\section*{Which changes stop a 20 nm tip from plating?}

I model a tin protrusion in a methanesulfonate bath as a cylinder of diameter 20 nm with a hemispherical cap of the same radius $r$. The metal is incompressible and equipotential, its surface tension $\gamma$ is isotropic and independent of curvature and potential, and the bath enters through a uniform tin-ion activity $a$. I assume $\gamma=0.5$ J/m$^2$, a molar volume $V_m=16$ cm$^3$/mol and $n=2$ electrons per ion, so the numbers are the model's. I start at $T=300$ K with the electrode potential $E$ set to $\eta=E-E_{\mathrm{flat}}=-10$ mV, where $E_{\mathrm{flat}}$ is the equilibrium potential of flat metal.

\subsection*{Starting point}

The total curvature $K$ is the sum of the principal curvatures, positive for convex metal: $2/r$ on the cap. Advancing a patch of area $A$ by a small distance $\delta$ adds volume $A\delta$ and area $KA\delta$, so the area added per mole is $V_mK$. Deposition on flat metal costs $nF\eta$ per mole, with $F$ the Faraday constant. On curved metal the molar free-energy cost is therefore
\begin{equation}
g=nF\eta+\gamma V_mK .
\end{equation}
Setting $g=0$ gives
\begin{equation}\label{eq:shift}
E_{\mathrm{eq}}=E_{\mathrm{flat}}-\Delta,\qquad \Delta=\frac{\gamma V_mK}{nF}.
\end{equation}
I define the drive $D=E_{\mathrm{eq}}-E=-\eta-\Delta$. Since $g=-nFD$, a patch plates for $D>0$ and dissolves for $D<0$. I now change one thing at a time.

\subsection*{Predictions}

\emph{Halve the radius.} Each mole creates twice the area, so $\Delta$ doubles and $D$ falls by the original $\Delta$.

\emph{Move from cap to shaft.} One principal curvature vanishes, leaving $K=1/r$. Thus $\Delta$ halves and $D$ rises by the amount removed.

\emph{Add an adsorbing additive.} I take it to leave $E_{\mathrm{flat}}$ unchanged and to follow the Langmuir isotherm $\Gamma=\Gamma_s x/(1+x)$, with $x$ its concentration times its binding constant. Integrating the Gibbs adsorption equation $d\gamma=-k_BT\,\Gamma\,d\ln x$ from the additive-free bath gives
\begin{equation}
\gamma(x)=\gamma(0)-k_BT\,\Gamma_s\ln(1+x).
\end{equation}
New area becomes cheaper, so $D$ rises. With assumed values $\Gamma_s=3$ nm$^{-2}$ and $x=100$, both $\gamma$ and $\Delta$ fall by 11.5 percent.

\emph{Halve the ion activity at fixed $E$.} Equation~\eqref{eq:shift} leaves $\Delta$ unchanged, but by the Nernst equation $E_{\mathrm{flat}}$, and hence $D$, falls by $(RT/nF)\ln2=8.96$ mV, with $R$ the gas constant.

\emph{Warm to 330 K at fixed $\eta$, $\gamma$ and $V_m$.} Neither $\Delta$ nor $D$ responds. The factor by which $a$ must rise to offset the shift,
\begin{equation}
S=\exp\!\left(\frac{nF\Delta}{RT}\right),
\end{equation}
does fall, from 1.90 to 1.79.

\subsection*{Calculation}

\begin{center}
\begin{tabular}{lrr}
Case & $\Delta$ (mV) & $D$ (mV)\\
\hline
Starting cap & $8.29$ & $1.71$\\
Radius halved & $16.58$ & $-6.58$\\
Shaft & $4.15$ & $5.85$\\
Additive & $7.34$ & $2.66$\\
Activity halved & $8.29$ & $-7.25$\\
Warmed & $8.29$ & $1.71$
\end{tabular}
\end{center}

Two changes reverse the sign of $D$. Halving the radius takes the cap below the critical radius at which $D=0$,
\begin{equation}
r_c=\frac{2\gamma V_m}{nF|\eta|}=8.29\ \mathrm{nm}.
\end{equation}
Halving the activity removes more than the cap's starting drive, yet leaves flat metal a positive drive of 1.04 mV. In both cases I predict that the tip dissolves while the flat surface around it plates.

Each curve of the drive $D$ against the radius $r$ rises through zero, from dissolving to plating, and the starting cap at $r=10$ nm lies only just above its crossing at $r_c$. With $T=300$ K and $E$ held at its starting value, the additive moves the cap's crossing down to 7.34 nm, and the shaft crosses at $r_c/2$. Halving the activity lowers the cap's whole curve by 8.96 mV, so that only caps with a radius above about 80 nm still plate.

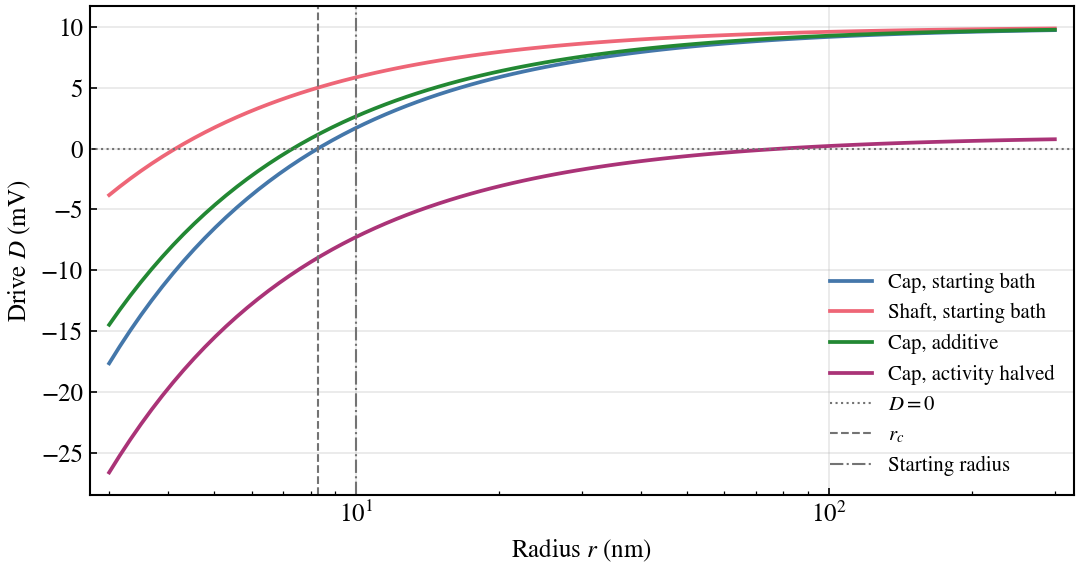

